A strip of thickness h and Young's modulus E is peeled from a rigid substrate by a force F per unit width. The angle θ is measured between the pulled arm and the substrate surface already laid bare, so θ = 180° folds the arm back over the bonded strip. The bonded strip is unstressed, the arm is in uniaxial tension with small strain ε = F/(Eh), and bending is elastic.

**Energy balance**

When the front advances by da, a length da of strip joins the arm and stretches to (1 + ε)da. The load point moves by (1 + ε − cos θ)da along the force. In steady peeling the bent region moves unchanged, so its energy stays constant. Per unit area, the work is F(1 − cos θ) + F²/(Eh) and the stored energy is F²/(2Eh). The energy release rate is their difference:

G = F(1 − cos θ) + F²/(2Eh).

Peeling proceeds at G = Γ, where the work of separation Γ is taken as independent of angle and rate.

**Dimensionless form**

E and h enter through the product Eh, which has the dimension of F and Γ, force per length. With g = Γ/(Eh) and c = 1 − cos θ, the balance becomes cε + ε²/2 = g. Its positive root is

ε = √(c² + 2g) − c.

**Limits and corrections**

*Stiff regime, g ≪ c²* (small Γ, or large E or h, at fixed θ > 0). Expanding the root in g/c² gives

F ≈ (Γ/c)[1 − Γ/(2Ehc²)].

The leading force is proportional to Γ and independent of E and h.

*Stretching regime, g ≫ c²* (large Γ, or small E, h or θ). Expanding in c²/g gives

F ≈ √(2EhΓ) − Ehc.

The leading force scales as √(EhΓ) and is independent of θ. For θ → 0 the correction is −Ehθ²/2, with θ in radians.

*Angle near 180°.* Put θ = π − δ, so c ≈ 2 − δ²/2. Differentiating the balance gives (c + ε)dε = −ε dc, hence

ε ≈ ε₁[1 + δ²/(2(2 + ε₁))], with ε₁ = √(4 + 2g) − 2.

**Crossover**

The two terms of G are equal when each is Γ/2. Then ε = 2c and g = 4c², so

1 − cos θ* = √g/2, and θ* ≈ g^(1/4) for small g.

Since ε = 2c there, small strain requires c ≪ 1: within the premises, the crossover lies at shallow angles. At fixed θ it lies at Γ* = 4Ehc², h* = Γ/(4Ec²) and E* = Γ/(4hc²), the other parameters being held.

**Dicing tape on a silicon wafer**

Take a model tape with assumed E = 0.2 GPa, h = 100 µm and Γ = 20 J/m², on a wafer treated as rigid. Then g = 0.00100 and θ* = 10.2°. The two-term column uses the stretching form at 5° and the stiff form at the other angles.

| θ | F (N/m) | Two-term F (N/m) | Γ/c (N/m) | Stretching share of G (%) |
|---|---|---|---|---|
| 5° | 822 | 818 | 5260 | 84.4 |
| 30° | 145 | 145 | 149 | 2.64 |
| 90° | 20.0 | 20.0 | 20 | 0.0500 |

At 5° the strain is 4.11%, and the crossovers are h* = 1.73 mm, E* = 3.45 GPa and Γ* = 1.16 J/m². The model tape is thinner and softer than these values and its Γ is larger, so all three comparisons place it in the stretching regime. Evaluating F(1 − cos θ) alone at this angle would return 15.6% of Γ.

The crossover between the stretching and stiff regimes appears when F from the full balance is plotted against θ for the model tape, with E = 0.2 GPa, h = 100 µm and Γ = 20 J/m² held fixed. Towards small angles F levels off at the leading stretching force √(2EhΓ), and towards large angles it joins the stiff limit Γ/c. At θ* = 10.2°, where the two terms of G are equal, F is half of Γ/c.

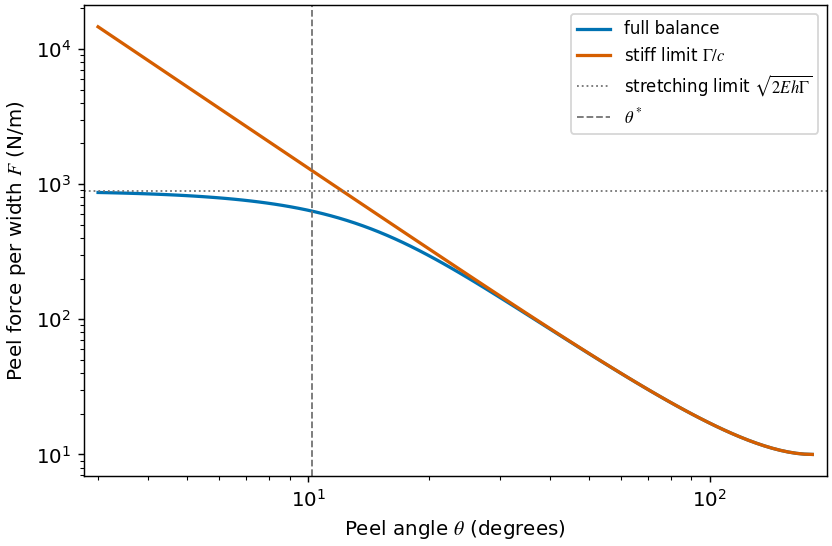

